# Predicting how block copolymer terraces respond to a change

## The question

A lamellar diblock copolymer film lies on a flat wafer. Its period is $L_0=$ 40 nm, and its mean thickness is 5 percent above $2L_0$, which is 84 nm. The lamellae are parallel to the wafer, and the same block wets both faces. The film can stay uniform, with two stretched layers, or divide into terraces of two and three layers.

One condition is changed at a time:

1. The excess thickness rises from 5 to 10 percent.
2. The film is 5 percent too thin instead of too thick.
3. The film has four layers instead of two.
4. The period rises from 40 to 41 nm at the same film thickness.
5. The energy scale doubles, or the wetting energy shifts.
6. The substrate prefers the other block.
7. The terrace edges cost energy.

For each change, predict the sign and size of the effect on two quantities: the area fraction $\phi$ of the thicker terraces, and the energy per area $G$ that the film gains by leaving its best uniform state.

## The result to reason from

**Premises.** The diblock is symmetric, incompressible and strongly segregated. A "layer" means one full period. Material can move sideways, so the mean thickness $\bar h$ is fixed but the local thickness $h$ is not. All states considered have parallel lamellae. The sum $W$ of the two wetting energies per area is the same for every layer number. Until change 7, terrace edges cost nothing.

With the same block at both faces, $n$ layers contain $2n$ internal interfaces, each with energy $\gamma$ per area. The stretching energy per volume is $Kd^2$, where $d=h/n$ is the local period and $K$ is a constant of the chains. The energy per area is therefore

$$F_n(h)=\frac{Kh^3}{n^2}+2n\gamma+W .$$

In bulk, the energy per volume is $Kd^2+2\gamma/d$. Setting its derivative to zero gives $L_0^3=\gamma/K$. Hence

$$F_n(h)=\gamma\left[\frac{h^3}{n^2L_0^3}+2n\right]+W .$$

**Common tangent.** Let $\lambda=h/(nL_0)$ be the stretch of the layers. The slope is $F_n'=3\gamma\lambda^2/L_0$, so equal slopes for $n$ and $n+1$ layers require equal stretches. The intercept of the tangent is $W+2n\gamma(1-\lambda^3)$. It is equal for $n$ and $n+1$ when $\lambda=1$. The contact points are $nL_0$ and $(n+1)L_0$, and the tangent is the line $3\gamma h/L_0+W$.

A uniform film lies above this line by

$$G=n\gamma(\lambda-1)^2(\lambda+2).$$

This is positive for every $\lambda\neq1$. Any mean thickness strictly between $nL_0$ and $(n+1)L_0$ therefore lowers its energy by forming terraces. There is no range of small strain that the film tolerates.

The same line touches the curves of all layer numbers. With free edges, energy alone does not select neighbouring layer numbers, so the pair that brackets $\bar h$ is taken here as a further premise.

**A form suited to predictions.** Let $q=\bar h/L_0$. At a given $\phi$, material moves between the terraces until the slopes, and hence the stretches, are equal. Conservation of volume then gives $\lambda=q/(n+\phi)$. The energy per area of the terraced film, without $W$, is

$$\frac{E(\phi)}{\gamma}=\frac{q^3}{(n+\phi)^2}+2(n+\phi).$$

Its minimum is at

$$\phi=q-n .$$

The mean number of layers becomes fractional so that each layer can have its natural period.

Two rules follow. Write the relative excess as $\delta=\bar h/(nL_0)-1$. For $0\le n\delta\le1$,

$$\phi=n\delta .$$

While the $n$-layer film is the best uniform state, the gain is

$$G=n\gamma\delta^2(3+\delta).$$

The fraction is linear in the excess, and the gain is nearly quadratic at small $\delta$.

**Starting point.** Here $n=2$ and $q=$ 2.10. Terraces of 80 nm and 120 nm coexist, and the thicker ones cover $\phi=$ 0.100 of the area. The gain is $G=$ 0.0152 $\gamma$.

## Change 1: twice the excess thickness

**Reasoning.** The terrace heights are set by $L_0$ and do not move. The additional material can only enlarge the three-layer area, so $\phi$ doubles. The uniform film would carry twice the strain. Its strain energy grows by the square, a factor of four, and the factor $3+\delta$ adds a little more.

**Calculation.** The mean thickness is now 88 nm. This gives $\phi=$ 0.200 and $G=$ 0.0620 $\gamma$. The gain has grown by a factor of 4.07.

## Change 2: too thin instead of too thick

**Reasoning.** The mean thickness now lies between $L_0$ and $2L_0$. The three-layer islands disappear, and one-layer holes appear in a two-layer film. The missing volume equals the former excess volume, and the step height is still $L_0$. The holes therefore cover the same area as the islands did.

The gain falls slightly. With $\delta$ negative, the factor $3+\delta$ is smaller, so compression by a given fraction costs less per film area than extension by that fraction in this model.

**Calculation.** The mean thickness is 76 nm. The holes cover 0.100 of the area, and the thicker terraces cover 0.900. The gain is 0.0147 $\gamma$, which is 0.967 times the starting value.

## Change 3: four layers instead of two

The answer depends on what is held fixed: the relative excess or the excess in nanometres.

**Reasoning at the same relative excess.** A film twice as thick contains twice the excess volume per area. Each island still holds one additional layer, so $\phi$ doubles. The strain in the uniform film is unchanged, but twice as many layers carry it, so $G$ doubles too.

**Calculation.** At 168 nm, $\phi=$ 0.200 and $G=$ 0.0305 $\gamma$.

**Reasoning at the same excess in nanometres.** The excess volume per area is unchanged, so $\phi$ is unchanged. The uniform film shares the excess among twice as many layers. The strain halves, its square falls to a quarter, and the layer count doubles. The gain drops to about half.

**Calculation.** With 4 nm above $4L_0$, $\phi=$ 0.100 and $G=$ 0.00756 $\gamma$. A thicker film thus has less to gain from a fixed thickness error, yet its equilibrium island area stays the same.

## Change 4: a slightly longer period

The film keeps its thickness of 84 nm, and $\gamma$ stays fixed. The period is raised by lowering $K$.

**Reasoning.** Two layers now take up more of the film, so less material is left for a third. The sign is negative. The effect is large because $\phi=\bar h/L_0-n$ is a small difference between larger numbers. A relative increase $\varepsilon$ in the period lowers $\bar h/L_0$ by about $q\varepsilon$, and the whole loss comes out of $\phi$. Here $\varepsilon=$ 0.0250, so the predicted loss is about 0.0525, roughly half of the starting fraction. The gain, nearly quadratic in the remaining strain, should fall to roughly a quarter.

**Calculation.** The new ratio is $q=$ 2.05. Hence $\phi=$ 0.0488 and $G=$ 0.00360 $\gamma$. The terraces are now 82 nm and 123 nm high.

If the period reached 42 nm, two layers would fill the film at their natural period. Both $\phi$ and $G$ would then be zero.

## Change 5: stronger energies

**Reasoning for a doubled energy scale.** Let $\gamma$ and $K$ both double. Their ratio, and therefore $L_0$, is unchanged. Every energy difference doubles, but multiplying a function by a positive constant does not move its minimum. The fraction $\phi$ has zero response, while $G$ doubles.

**Calculation.** The fraction remains 0.100. Measured in the original $\gamma$, the gain rises from 0.0152 to 0.0305.

**Reasoning for a shifted wetting energy.** Let both faces still prefer the same block, but let $W$ change by an amount $C$ for every layer number. The energy curves and their common tangent all move by $C$. The contact points stay in place.

**Calculation.** The uniform film and the terraced film both gain the term $C$, which cancels in $G$. Neither $\phi$ nor $G$ changes. A stronger surface preference of this kind does not suppress terraces.

## Change 6: the substrate prefers the other block

**Reasoning.** Let the preference be so strong that every state of the film begins with one block and ends with the other. The number of internal interfaces becomes odd. The energy formula keeps its form when $n$ is replaced by $\nu=3/2,\,5/2,\ldots$, because such a film still has $2\nu$ interfaces and a natural thickness $\nu L_0$. The wetting sum has a new value, again common to all $\nu$.

The mean thickness now lies between $3L_0/2$ and $5L_0/2$, more than halfway up. The thicker terraces should cover most of the wafer.

To estimate the gain, let $\Delta h$ be the distance from $\bar h$ to the natural thickness of the uniform film. The general expression can be written as

$$\frac{G}{\gamma}=\frac{(\Delta h/L_0)^2(\lambda+2)}{\nu}.$$

The distance to the nearer natural thickness rises from 4 nm to 16 nm, a factor of four. The square gives sixteen. The larger $\nu$ reduces this by a factor of $4/5$, and the compressed layers, with $\lambda<1$, reduce it further. The gain should rise by somewhat less than 12.8.

**Calculation.** The terraces are 60 nm and 100 nm high, and $\phi=$ 0.600. The best uniform film has $\nu=5/2$ and lies 0.182 $\gamma$ above the terraced state. With $\nu=3/2$ it would lie 0.816 $\gamma$ above it. The gain has grown by a factor of 11.9.

## Change 7: terrace edges cost energy

Let an edge have energy $\tau$ per length, independent of the stretch. Let the three-layer regions be separate circular islands of prescribed radius $R$. Their edge length per film area is $2\phi/R$, so the energy gains a term $\omega\gamma\phi$, with

$$\omega=\frac{2\tau}{\gamma R}.$$

The model uses an assumed ratio $\tau/\gamma=$ 40 nm and assumed radii of 400 nm and 200 nm. These give $\omega=$ 0.200 and $\omega=$ 0.400.

**Reasoning.** Edges penalise islands, so $\phi$ must fall. Can it fall to zero? The first small island area saves elastic energy at the rate $2[(1+\delta)^3-1]\gamma$ per unit of $\phi$, which is about $6\delta\gamma=$ 0.300 $\gamma$. The larger islands cost less than this, so some survive. The smaller islands cost more, so none form.

For the larger islands, growth stops when the remaining strain has fallen to about $\omega/6$. This predicts $\phi\approx n(\delta-\omega/6)=$ 0.0333, about a third of the starting value.

**Calculation.** The energy is now

$$\frac{E(\phi)}{\gamma}=\frac{q^3}{(n+\phi)^2}+2(n+\phi)+\omega\phi .$$

Setting the derivative to zero gives

$$\lambda^3=1+\frac{\omega}{2},\qquad \phi=\frac{q}{(1+\omega/2)^{1/3}}-n .$$

The second derivative is positive, so this is the minimum when $0\le\phi\le1$. If the formula gives a negative $\phi$, the energy rises from $\phi=0$ onwards and the film stays uniform.

For $R=$ 400 nm, $\phi=$ 0.0343 and $G=$ 0.00196 $\gamma$. The terraces are 82.6 nm and 124 nm high, so both remain stretched. For $R=$ 200 nm, the uniform film has the lower energy. The changeover for this film is at $R=$ 254 nm.

An elastic tolerance window has now opened. With the larger islands, two layers stay uniform from $2L_0$ up to 82.6 nm.

**A tempting error.** One could compare the uniform film with fully relaxed terraces. Their edge cost would be $\omega\phi=$ 0.0200 in units of $\gamma$, more than the elastic gain of 0.0152. This suggests that no islands form at $R=$ 400 nm. The comparison misses the states between. The one at $\phi=$ 0.0343, with some stretch left in every layer, has a lower energy than either.

The curve for $R=$ 400 nm dips below zero at small $\phi$, but is already above zero at $\phi=$ 0.100, where the curve for free edges has its minimum. Each curve gives the energy of the terraced film relative to the uniform two-layer film, in units of $\gamma$, for $q=$ 2.10 and $\tau/\gamma=$ 40 nm. For $R=$ 200 nm the energy rises from $\phi=0$ onwards, so the film stays uniform.

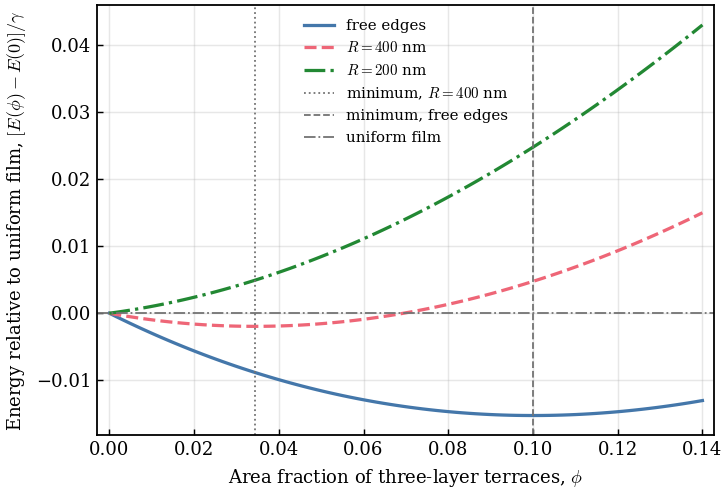

## Predictions side by side

| Condition | Area fraction of thicker terraces | Gain $G/\gamma$ |
|---|---:|---:|
| Starting point | 0.100 | 0.0152 |
| Twice the excess | 0.200 | 0.0620 |
| Too thin by the same fraction | 0.900 | 0.0147 |
| Four layers, same relative excess | 0.200 | 0.0305 |
| Four layers, same excess in nm | 0.100 | 0.00756 |
| Period of 41 nm | 0.0488 | 0.00360 |
| Energy scale doubled, gain in original $\gamma$ | 0.100 | 0.0305 |
| Wetting energy shifted equally | 0.100 | 0.0152 |
| Substrate prefers the other block | 0.600 | 0.182 |
| Edge energy, islands of 400 nm radius | 0.0343 | 0.00196 |
| Edge energy, islands of 200 nm radius | 0 | 0 |

With free edges, volume conservation, the natural period and the allowed layer numbers determine the areas, while the energy scale multiplies the gain. An edge cost proportional to island area changes this: the ratio $\omega$ then enters the area fraction and opens the window.